\paragraph{What is being counted.}
Take $N$ electrons and $n$ linearly independent spatial orbitals $\phi_1,\dots,\phi_n$, with $N\le 2n$. The orbitals are normalised but need not be orthogonal; their independence makes the overlap matrix $\sigma_{ij}=\langle\phi_i|\phi_j\rangle$ positive definite. The same orbitals serve for both of the orthonormal spin functions $\alpha$ and $\beta$. No spatial symmetry is imposed, and no Hamiltonian enters.

Spin is measured in units of $\hbar$. A function has spin $S$ and projection $M$ if it is an eigenfunction of $\hat S^2$ and $\hat S_z$ with eigenvalues $S(S+1)$ and $M$. The number of functions of spin $S$ means the dimension of their space at one fixed $M$, so that a multiplet counts once. Two such numbers are wanted: $f(N,S)$, for functions of $N$ spin coordinates alone, and $W(n,N,S)$, for antisymmetric functions of space and spin built from the $n$ orbitals. Put
\begin{equation}
a=\frac N2+S,\qquad b=\frac N2-S,\qquad a+b=N,\qquad a-b=2S,
\end{equation}
where $a\ge b\ge0$ are integers. A binomial coefficient $\binom pq$ is zero for $q<0$ and for $q>p$.

\paragraph{Why a subtraction counts multiplets.}
Functions of given $M$ can be listed directly, so we express the number of multiplets through them. The total-spin ladder operators $\hat S_\pm=\hat S_x\pm i\hat S_y$ are adjoints of each other, change $M$ by $\pm1$, and obey
\begin{equation}\label{eq:alg}
[\hat S_+,\hat S_-]=2\hat S_z,\qquad
\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1).
\end{equation}
Let $V$ be a finite-dimensional space of functions that $\hat S_\pm$ and $\hat S_z$ map into itself. Let $V_M$ be its subspace of projection $M$, with dimension $d(M)$.

First, a function $v$ in $V_S$ has spin $S$ if and only if $\hat S_+v=0$. If $\hat S_+v=0$, Eq.~\eqref{eq:alg} gives $\hat S^2v=S(S+1)v$. Conversely, that eigenvalue equation gives $\hat S_-\hat S_+v=0$, hence $\|\hat S_+v\|^2=0$. The wanted number is therefore the dimension of the kernel of the map $\hat S_+$ from $V_S$ to $V_{S+1}$.

Second, this map reaches all of $V_{S+1}$. Suppose that $u$ in $V_{S+1}$ is orthogonal to every $\hat S_+v$. Then $\hat S_-u$ lies in $V_S$ and is orthogonal to all of $V_S$, so it vanishes. But the commutator gives
\begin{equation}
\|\hat S_-u\|^2=\|\hat S_+u\|^2+2(S+1)\|u\|^2,
\end{equation}
which forces $u=0$. The condition $\hat S_+v=0$ thus imposes $d(S+1)$ independent linear constraints on $d(S)$ coefficients. By the rank--nullity theorem the number of functions of spin $S$ in $V$ is
\begin{equation}\label{eq:sub}
c(S)=d(S)-d(S+1).
\end{equation}

\paragraph{Why the choice $M=S$ costs nothing.}
For a function $v$ of spin $S$ and projection $M$, Eq.~\eqref{eq:alg} gives
\begin{equation}\label{eq:ladder}
\hat S_+\hat S_-v=(S+M)(S-M+1)\,v .
\end{equation}
The product $\hat S_-\hat S_+$ gives the same factor on functions of spin $S$ and projection $M-1$. For $-S<M\le S$ the factor is positive, so $\hat S_-$ is an invertible map between the two spaces. All $2S+1$ projections have the same count $c(S)$.

\paragraph{The number of spin functions.}
The spin space of $N$ electrons has as an orthonormal basis the $2^N$ products of $\alpha$ and $\beta$. We write them as words, with the position of a letter naming the electron: $\alpha\beta\alpha=\alpha(1)\beta(2)\alpha(3)$. A word of projection $S$ has $a$ letters $\alpha$ and $b$ letters $\beta$, and it is fixed by the positions of the latter. A word of projection $S+1$ has one $\beta$ fewer. Equation~\eqref{eq:sub} becomes
\begin{equation}\label{eq:fdiff}
f(N,S)=\binom Nb-\binom N{b-1}.
\end{equation}
Since $N-b+1=a+1$, the second coefficient is $b/(a+1)$ times the first. The difference is $\binom Nb(a+1-b)/(a+1)$, and $a+1-b=2S+1$. Hence
\begin{equation}\label{eq:f}
f(N,S)=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}.
\end{equation}
The factor $2S+1$ has come from the subtraction at a single projection. The total number of spin-$S$ functions over all projections is $(2S+1)f(N,S)$.

\paragraph{Where the branching rule comes from.}
Apply Pascal's rule, $\binom Nq=\binom{N-1}q+\binom{N-1}{q-1}$, to both terms of Eq.~\eqref{eq:fdiff}:
\begin{equation}
f(N,S)=\left[\binom{N-1}b-\binom{N-1}{b-1}\right]
+\left[\binom{N-1}{b-1}-\binom{N-1}{b-2}\right].
\end{equation}
For $N-1$ electrons, $b$ letters $\beta$ mean projection $S-\frac12$, and $b-1$ letters mean $S+\frac12$. Therefore
\begin{equation}\label{eq:branch}
f(N,S)=f(N-1,S-\tfrac12)+f(N-1,S+\tfrac12).
\end{equation}
At $S=0$ the first bracket vanishes by the symmetry of the binomial coefficients, and at $b=0$ the second vanishes. The boundary values are thus $f(N,-\frac12)=0$ and $f(N,S)=0$ for $S>N/2$. Together with $f(0,0)=1$ they let Eq.~\eqref{eq:branch} determine every value.

\paragraph{Why bond diagrams can outnumber spin functions.}
A bond between positions $i<j$ stands for the singlet factor
\begin{equation}\label{eq:bond}
\frac{\alpha(i)\beta(j)-\beta(i)\alpha(j)}{\sqrt2}.
\end{equation}
A bond function is a product of $b$ such factors on disjoint pairs, with $\alpha$ at each of the $2S$ remaining positions. Raising turns both terms of Eq.~\eqref{eq:bond} into $\alpha(i)\alpha(j)$, and they cancel; raising also annihilates each unpaired $\alpha$. A bond function therefore has $M=S$ and is annihilated by $\hat S_+$, so it has spin $S$.

To count the diagrams, order the $N$ positions and pair off the first $2b$. Exchanges within pairs, permutations of the pairs and permutations of the unpaired positions leave the diagram unchanged. There are thus
\begin{equation}\label{eq:pairings}
P(N,S)=\frac{N!}{2^b\,b!\,(2S)!}
\end{equation}
diagrams. Their functions all lie in a space of dimension $f(N,S)$, so they are linearly dependent whenever $P>f$.

\paragraph{Which diagrams to keep.}
Call a word admissible if none of its initial segments contains more $\beta$ than $\alpha$. Deleting the last letter of an admissible word of projection $S$ leaves an admissible word of projection $S-\frac12$ or $S+\frac12$. Each such shorter word arises once, and none has projection $-\frac12$. The number of admissible words therefore obeys Eq.~\eqref{eq:branch} with the same boundary values, and equals $f(N,S)$.

Read an admissible word from the left and join each $\beta$ to the nearest free $\alpha$ on its left; admissibility guarantees that there is one. All positions between the ends of a new bond have already been joined among themselves. If the bonds are drawn as arcs above a line, no two arcs cross and no unpaired position lies under an arc. These are the Rumer diagrams. The word is recovered from such a diagram by writing $\beta$ at the right end of each arc and $\alpha$ elsewhere.

To prove their functions independent, order words alphabetically, with $\alpha$ before $\beta$. Taking the first term of every bond factor reproduces the admissible word. Any other choice changes the leftmost affected position from $\alpha$ to $\beta$ and gives a later word. Now suppose that a combination of Rumer functions vanishes, and among those with nonzero coefficient pick the one whose admissible word is earliest. That word occurs in none of the others, so it cannot cancel, which is a contradiction. The $f(N,S)$ Rumer functions are independent and form a basis.

\paragraph{Why orbital overlap does not change the count.}
For spin orbitals $\chi_1,\dots,\chi_N$ let $|\chi_1\cdots\chi_N|$ be the Slater determinant with prefactor $(N!)^{-1/2}$. Inside the bars, $i$ stands for $\phi_i\alpha$ and $\bar i$ for $\phi_i\beta$. L\"owdin's overlap rule, which requires no orthogonality, states that
\begin{equation}\label{eq:lowdin}
\bigl\langle\,|\chi_1\cdots\chi_N|\;\big|\;|\chi'_1\cdots\chi'_N|\,\bigr\rangle
=\det\bigl[\langle\chi_p|\chi'_q\rangle\bigr].
\end{equation}
Because $\sigma$ is invertible, we can form dual orbitals
\begin{equation}
\tilde\phi_i=\sum_j\phi_j\,(\sigma^{-1})_{ji},\qquad
\langle\tilde\phi_i|\phi_j\rangle=\delta_{ij}.
\end{equation}
Choose one order for each set of $N$ distinct spin orbitals. By Eq.~\eqref{eq:lowdin}, a determinant of dual orbitals has unit overlap with the corresponding original determinant. Its overlap with any other is zero, because the matrix then has a row of zeros. Projecting a vanishing combination of determinants on the dual determinants shows that each coefficient is zero. The $\binom{2n}N$ determinants are therefore linearly independent. This is the step that uses the independence of the orbitals.

\paragraph{Why antisymmetry loses no coupling, and closed pairs add none.}
A configuration specifies $D$ doubly occupied orbitals and $k=N-2D$ singly occupied ones. Its determinants are labelled by words of length $k$: write the closed pairs $i\,\bar i$ first, then the singly occupied orbitals in a fixed order, with the spins that the word prescribes. By the preceding comment, this assignment extends to a one-to-one linear map from the spin space of $k$ electrons onto the space of the configuration.

Each of $\hat S_\pm$ and $\hat S_z$ is a sum of one-electron operators and acts on a determinant one spin orbital at a time. Flipping a spin in a closed pair produces two equal spin orbitals and hence zero, and the pair contributes nothing to $M$. On the singly occupied orbitals the operators act as they do on the word. The map therefore preserves spin and projection, and the configuration holds $f(k,S)$ independent functions of spin $S$. We call the images of the Rumer functions its valence bond (VB) structures. In particular, $N$ singly occupied orbitals carry $f(N,S)$ structures.

\paragraph{All structures at once: the Weyl number.}
Now let $V$ be the span of all the determinants. A determinant of projection $S$ is fixed by choosing $a$ orbitals for spin $\alpha$ and, independently, $b$ orbitals for spin $\beta$. Thus $d(S)=\binom na\binom nb$, and Eq.~\eqref{eq:sub} gives
\begin{equation}\label{eq:wdiff}
W(n,N,S)=\binom na\binom nb-\binom n{a+1}\binom n{b-1}.
\end{equation}
For $a\le n$ the two products can be brought to a common form by the factorial identities
\begin{equation}
\begin{aligned}
\binom na&=\frac{a+1}{n+1}\binom{n+1}{a+1}, &
\binom nb&=\frac{n+1-b}{n+1}\binom{n+1}b,\\
\binom n{a+1}&=\frac{n-a}{n+1}\binom{n+1}{a+1}, &
\binom n{b-1}&=\frac b{n+1}\binom{n+1}b .
\end{aligned}
\end{equation}
After the common factor $\binom{n+1}{a+1}\binom{n+1}b/(n+1)^2$ is taken out, there remains
\begin{equation}
(a+1)(n+1-b)-(n-a)b=(n+1)(a+1-b)=(n+1)(2S+1).
\end{equation}
One factor $n+1$ cancels, leaving Weyl's formula,
\begin{equation}\label{eq:weyl}
W(n,N,S)=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}.
\end{equation}
For $a>n$ both Eq.~\eqref{eq:wdiff} and Eq.~\eqref{eq:weyl} vanish. The highest spin is accordingly the smaller of $N/2$ and $n-N/2$.

\paragraph{Why this is the sum of covalent and ionic structures.}
There are $\binom nD$ ways to choose the doubly occupied orbitals and $\binom{n-D}{N-2D}$ ways to choose the singly occupied ones from the rest. Different configurations have no determinant in common, so their structures are independent and their counts add. Spin $S$ requires $k\ge2S$, that is, $D\le b$. Hence
\begin{equation}\label{eq:sum}
W(n,N,S)=\sum_{D=0}^{b}\binom nD\binom{n-D}{N-2D}f(N-2D,S).
\end{equation}
The agreement with Eq.~\eqref{eq:weyl} can also be seen algebraically, from
\begin{equation}
(1+x)^n(1+y)^n=\bigl[1+(x+y)+xy\bigr]^n .
\end{equation}
To obtain $x^ay^b$ on the right, take $xy$ from $D$ factors, take $x+y$ from $N-2D$ others, and select $y$ in $b-D$ of those. Comparing coefficients gives
\begin{equation}
\binom na\binom nb=\sum_{D=0}^{b}\binom nD\binom{n-D}{N-2D}\binom{N-2D}{b-D}.
\end{equation}
Subtract the corresponding identity for $x^{a+1}y^{b-1}$. The left side becomes Eq.~\eqref{eq:wdiff}. On the right the last factor becomes $\binom k{b-D}-\binom k{b-D-1}$, which is $f(k,S)$ because $b-D=k/2-S$.

For the names, take $N=n$ with one orbital on each centre, and call a centre neutral when it holds one electron. A configuration with $D$ closed pairs then has $D$ empty orbitals, so it has $D$ negative and $D$ positive centres. The term $D=0$ counts the $f(N,S)$ covalent structures; the other $W-f$ structures are ionic.

\paragraph{What survives a change of orbitals.}
Replace the orbitals by any $n$ independent linear combinations of them. A determinant is linear in each orbital, so every new determinant is a combination of the old ones, and conversely. The complete set of VB structures of spin $S$ therefore spans the same space as the complete set of spin-$S$ functions made from molecular orbitals in that basis. The division into covalent and ionic parts does depend on the orbitals. A closed pair in the orbital $\phi_1+\phi_2$ expands into $|1\bar1|+|2\bar2|+|1\bar2|-|\bar12|$, which contains the covalent singlet of $\phi_1$ and $\phi_2$.

\paragraph{A check that nothing is missing.}
For $M\ge0$, summing Eq.~\eqref{eq:sub} over $S\ge M$ telescopes to $d(M)$. Exchanging $\alpha$ and $\beta$ shows that $d(-M)=d(M)$. In the sum of $d(M)$ over all projections each $c(S)$ thus appears $2S+1$ times, so
\begin{equation}\label{eq:rule}
\sum_S(2S+1)f(N,S)=2^N,\qquad
\sum_S(2S+1)W(n,N,S)=\binom{2n}N .
\end{equation}

\paragraph{Illustration: the allyl doublet.}
Model the $\pi$ system of the allyl radical by $N=3$ electrons in $n=3$ real orbitals, one on each centre of a chain 1--2--3. For $S=\frac12$ we have $a=2$ and $b=1$, and Eqs.~\eqref{eq:f} and \eqref{eq:weyl} give
\begin{equation}
f=\frac{2\cdot3!}{3!\,1!}=2,\qquad
W=\frac24\binom41\binom43=8.
\end{equation}
In terms of Eq.~\eqref{eq:wdiff}, there are 9 determinants with $M=\frac12$, from which the 1 with $M=\frac32$ is subtracted. In Eq.~\eqref{eq:sum}, the term $D=0$ gives 2 covalent structures, and $D=1$ gives $\binom31\binom21f(1,\frac12)=6$ ionic structures, the determinants $|i\,\bar i\,j|$ with $i\ne j$. The number of quartets is 1, so the second sum in Eq.~\eqref{eq:rule} is $2\times8+4\times1=20=\binom63$.

Equation~\eqref{eq:pairings} gives 3 covalent diagrams. With $X=|12\bar3|$, $Y=|1\bar23|$ and $Z=|\bar123|$, and with the bond as subscript, their functions are
\begin{equation}
\Phi_{12}=\frac{Y-Z}{\sqrt2},\qquad
\Phi_{23}=\frac{X-Y}{\sqrt2},\qquad
\Phi_{13}=\frac{X-Z}{\sqrt2}=\Phi_{12}+\Phi_{23}.
\end{equation}
The first two belong to the admissible words $\alpha\beta\alpha$ and $\alpha\alpha\beta$. The third has an unpaired position under its arc and adds nothing to their span.

To display the independence at finite overlap, assume the model values $\sigma_{12}=\sigma_{23}=s=0.25$ and $\sigma_{13}=0$, so that $\det\sigma=1-2s^2=0.875$. Spin orthogonality factorises Eq.~\eqref{eq:lowdin}:
\begin{equation}\label{eq:gram}
\bigl\langle\,|i\,j\,\bar l|\;\big|\;|p\,q\,\bar r|\,\bigr\rangle
=(\sigma_{ip}\sigma_{jq}-\sigma_{iq}\sigma_{jp})\,\sigma_{lr}.
\end{equation}
With $Y=-|13\bar2|$ and $Z=|23\bar1|$, this gives $\langle X|X\rangle=\langle Z|Z\rangle=1-s^2$, $\langle Y|Y\rangle=1$, $\langle X|Y\rangle=\langle Y|Z\rangle=-s^2$ and $\langle X|Z\rangle=0$. The overlap matrix of $\Phi_{12}$ and $\Phi_{23}$ is then
\begin{equation}
G_{\rm cov}=\begin{pmatrix}1+\frac12s^2&-\frac12-s^2\\-\frac12-s^2&1+\frac12s^2\end{pmatrix},
\end{equation}
with the positive eigenvalues $\frac12(1-s^2)=0.469$ and $\frac32(1+s^2)=1.59$.

For all the determinants with $M=\frac12$, Eq.~\eqref{eq:gram} is the Kronecker product of $\sigma$ with its matrix of $2\times2$ minors. Up to matching signs and reorderings of rows and columns, the latter is the cofactor matrix, whose determinant is $(\det\sigma)^2$. Both factors are $3\times3$, so the product has determinant $(\det\sigma)^6(\det\sigma)^3=(\det\sigma)^9$.

Now replace $X,Y,Z$ by $\Phi_{12}$, $\Phi_{23}$ and $Q=(X+Y+Z)/\sqrt3$. The squared determinant of this transformation is $\frac34$. The function $Q=\hat S_-|123|/\sqrt3$ is a quartet, orthogonal to every doublet because $\hat S^2$ is Hermitian. Equations~\eqref{eq:ladder} and \eqref{eq:lowdin} give $\langle Q|Q\rangle=\det\sigma$. Dividing out this block leaves, for the overlap matrix $G$ of the covalent and ionic doublet structures as written above,
\begin{equation}
\det G=\tfrac34\,(1-2s^2)^8=0.258.
\end{equation}
This is nonzero, so the 2 covalent and 6 ionic structures are independent and form a basis of the model's doublet space, of dimension 8.

The determinants of the overlap matrices $G$, $G_{\rm cov}$ and $\sigma$ of the allyl model are plotted on a logarithmic scale against the neighbour overlap $s$, with $\sigma_{13}=0$ and the assumed value $s=0.25$ marked. While $\det G_{\rm cov}=\frac34(1-s^4)$ changes little, $\det G$ falls by several orders of magnitude, as the eighth power of $\det\sigma$. It nevertheless stays positive, and the count stays at 8, for all overlaps below $s=1/\sqrt2$, where the orbitals themselves become dependent.

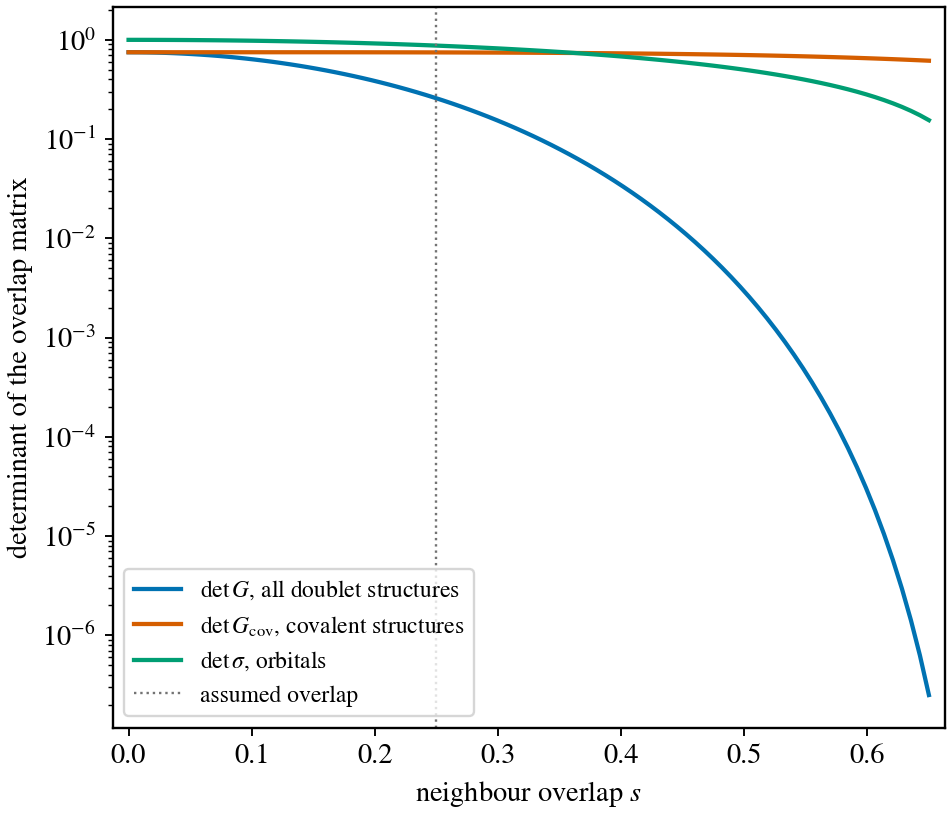

